# Schmid factors of textured fcc films: response to texture and load

## Statement

A film with unit normal $\mathbf n$ carries an equibiaxial stress $s$ (tension positive) and has a traction-free surface. On a slip system with unit plane normal $\mathbf p$ and unit slip direction $\mathbf d$, the resolved shear stress is

$$\tau=\mathbf p\cdot\boldsymbol\sigma\mathbf d=-s\cos\phi\cos\lambda, \tag{1}$$

where $\cos\phi=\mathbf p\cdot\mathbf n$ and $\cos\lambda=\mathbf d\cdot\mathbf n$. Let $m$ be the largest Schmid factor $|\cos\phi\cos\lambda|$ of the twelve $\{111\}\langle110\rangle$ systems, so that $\tau_{\max}=m|s|$. Then:

- (001) texture: $m_{001}=1/\sqrt6$ = 0.408, on eight systems.
- (111) texture: $m_{111}=\sqrt6/9$ = 0.272, on six systems.

## Question

Model a (001) grain of an annealed Cu damascene overburden as a uniformly strained, linearly elastic layer whose in-plane dimensions follow the substrate. Slip starts when $\tau_{\max}$ reaches an assumed critical value $\tau_c$ = 30 MPa, common to all systems and textures.

The compiled room-temperature values for Cu are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa, $C_{44}$ = 75.7 GPa (Blaschke) and the expansion coefficient 16.5 ppm/K (Kaye and Laby). The substrate has an assumed coefficient of 3 ppm/K. All are taken as independent of temperature.

Cooling by $\Delta T$ = 20 K from a stress-free state imposes the strain $\varepsilon=\Delta\alpha\,\Delta T$, where $\Delta\alpha$ is the film's coefficient minus the substrate's. How does $\tau_{\max}$ respond when one condition changes?

## Answer

The model's reference state has $s$ = 31.0 MPa and $\tau_{\max}=\tau_0$ = 12.7 MPa. Every case below stays under $\tau_c$.

| Change | Held fixed | $\tau_{\max}/\tau_0$ |
|---|---|---|
| Heating replaces cooling | size of $\Delta T$ | 1, signs reversed |
| Texture becomes (111) | stress | 2/3 |
| Texture becomes (111) | strain | 1.52 |
| Normal tilts by 5° toward [010] | equibiaxial stress | 1.08 |
| Pressure of 10 MPa acts on the surface | in-plane strain | 1.09 |
| One principal stress is multiplied by 0.5 | the other principal stress | 1 to 1.10, by direction |

## Proof of the statement

The stress tensor is $\boldsymbol\sigma=s(\mathbf I-\mathbf n\mathbf n)$. Since $\mathbf p\cdot\mathbf d=0$, the isotropic part resolves to zero, leaving (1).

In cube axes, with $a,b=\pm1$, the twelve systems are

$$\sqrt3\,\mathbf p=(a,b,1),\qquad \sqrt2\,\mathbf d=(a,0,-1),\ (0,b,-1),\ (a,-b,0). \tag{2}$$

For $\mathbf n$ along [001], each plane has $\cos\phi=1/\sqrt3$. Two of its directions have $|\cos\lambda|=1/\sqrt2$ and the third has zero, which gives $m_{001}$.

For $\mathbf n$ along [111], the plane parallel to the film has $\cos\lambda=0$ for all its directions. The other three planes have $|\cos\phi|=1/3$, each with two directions at $|\cos\lambda|=2/\sqrt6$ and one at zero. This gives $m_{111}$.

## Stress from strain

Put $B=C_{11}+2C_{12}$ and $C'=(C_{11}-C_{12})/2$. For (001), the free surface requires $\varepsilon_{33}=-2C_{12}\varepsilon/C_{11}$, so $s=(C_{11}+C_{12}-2C_{12}^2/C_{11})\varepsilon$.

For (111), write the strain as $\varepsilon\mathbf I+e\,\mathbf n\mathbf n$. In cube axes the diagonal stresses are $B(\varepsilon+e/3)$ and the off-diagonal ones are $2C_{44}e/3$. Zero normal stress requires $e=-3B\varepsilon/(B+4C_{44})$, and then $s=-2C_{44}e$.

Both cases take the form

$$s=M\varepsilon,\qquad M=\frac{6BG}{B+4G}, \tag{3}$$

with $G=C'$ for (001) and $G=C_{44}$ for (111).

## The changes

### Heating

Equations (1) and (3) are linear. Reversing $\varepsilon$ therefore reverses each $\tau$ and preserves $\tau_{\max}$; the film stress becomes −31.0 MPa.

### Texture

*Reasoning.* At fixed stress the shear falls by $m_{111}/m_{001}=2/3$. At fixed strain the modulus competes with this fall: $M$ increases with $G$, and Cu has $C_{44}>C'$. The shear rises if $M_{111}/M_{001}>3/2$.

*Calculation.* Equation (3) gives $M_{001}$ = 115 GPa and $M_{111}$ = 261 GPa. Their ratio is 2.27, so $\tau_{\max}$ rises to 19.2 MPa.

The yield stress $\tau_c/m$ rises from 73.5 to 110 MPa, while the cooling needed for slip, $\tau_c/(mM\Delta\alpha)$, falls from 47.4 to 31.2 K. In this model the (001) grain yields at the lower stress but after the larger temperature change.

### Tilt

*Reasoning.* Tilting raises $\cos\phi$ for two planes and lowers it for the other two, to first order in the angle. The maximum follows the favoured systems, so it rises linearly.

*Calculation.* Take $\mathbf n=(0,\sin\theta,\cos\theta)$ with $0\le\theta\le\pi/4$. By (2), $\sqrt3\cos\phi=\cos\theta+b\sin\theta$. The three directions then give $\sqrt6\,|\cos\phi\cos\lambda|$ equal to $\cos\theta(\cos\theta+b\sin\theta)$, $\cos2\theta$ and $\sin\theta(\cos\theta+b\sin\theta)$. The first, with $b=1$, is largest:

$$\frac{\tau_{\max}}{\tau_0}=\cos\theta(\cos\theta+\sin\theta)=1+\theta+O(\theta^2).$$

At 5°, $m$ = 0.441.

### Surface pressure

*Reasoning.* Hydrostatic stress resolves to zero, so a surface pressure $P$ acts like added in-plane tension. The substrate prevents the accompanying lateral expansion, which cancels part of the gain. The shear in a tensile film should rise by less than $m_{001}P$.

*Calculation.* Now $\boldsymbol\sigma=s\mathbf I-(s+P)\mathbf n\mathbf n$, so $s+P$ replaces $s$ in (1). The condition $2C_{12}\varepsilon+C_{11}\varepsilon_{33}=-P$ gives $s=M_{001}\varepsilon-PC_{12}/C_{11}$. Hence

$$\tau_{\max}-\tau_0=m_{001}\left(1-\frac{C_{12}}{C_{11}}\right)P,$$

an increase of 1.14 MPa.

### Unequal principal stresses

*Reasoning.* Lowering one principal stress reduces the mean in-plane stress but adds an in-plane shear of the same size. This shear favours some of the eight loaded systems, so $\tau_{\max}$ need not fall.

*Calculation.* Let the principal stresses be $s>0$ and $ks$, with $0\le k\le1$ and the first at an angle $\psi$ to [100]. With $\bar s=(1+k)s/2$ and $q=(1-k)s/2$, the components are $\sigma_{11},\sigma_{22}=\bar s\pm q\cos2\psi$ and $\sigma_{12}=q\sin2\psi$.

The directions in (2) give $\sqrt6\,\tau=\sigma_{11}+ab\sigma_{12}$, $\sigma_{22}+ab\sigma_{12}$ and $\sigma_{11}-\sigma_{22}$. Because $q\le\bar s$, the maximum lies among the first two:

$$\frac{\tau_{\max}}{\tau_0}=\frac{1+k}{2}+\frac{1-k}{2}\left(|\cos2\psi|+|\sin2\psi|\right).$$

The bracket lies between 1 and $\sqrt2$. With principal axes along $\langle100\rangle$ or $\langle110\rangle$, $\tau_{\max}$ is unchanged. At $\psi=\pi/8$ and $k$ = 0.5, it rises to 14.0 MPa although one stress has been lowered.

The ratio $\tau_{\max}/\tau_0$ is plotted as the larger principal stress, held at $s$, turns from [100] to [110], for $k=0$ (uniaxial), $k$ = 0.5 and $k=1$ (equibiaxial). The three curves meet at 1 in these two directions, and between them unequal stresses always give the larger shear. The gain peaks midway, at $\psi$ = 22.5°, where the ratio reaches 1.10 for $k$ = 0.5 and 1.21 for uniaxial stress.

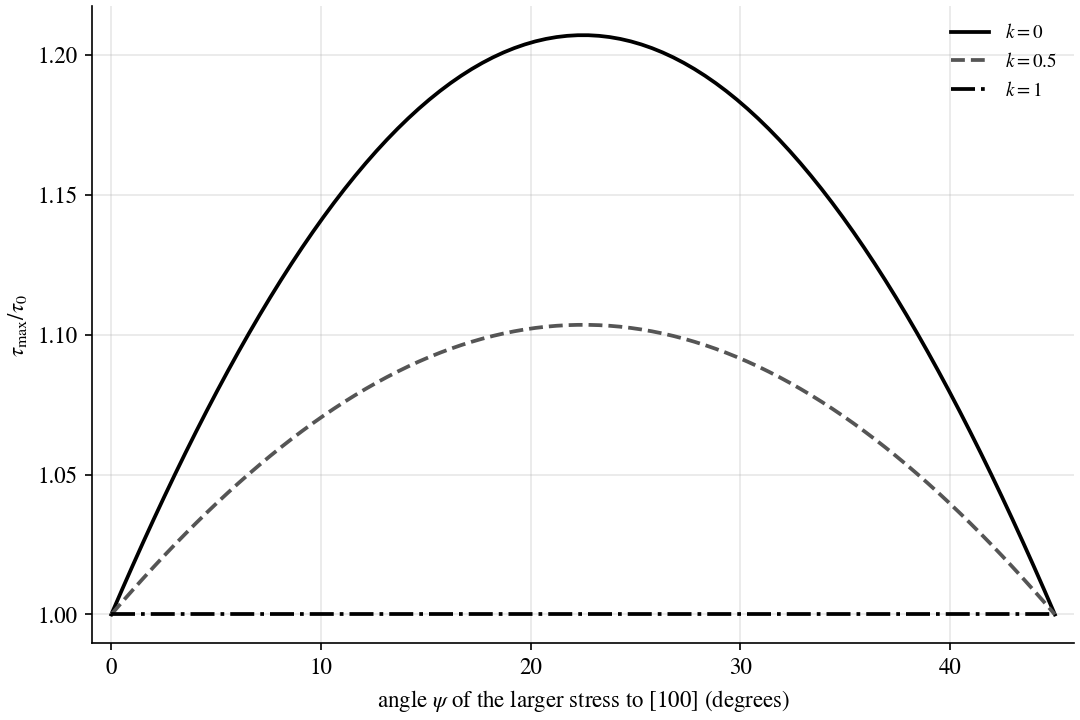

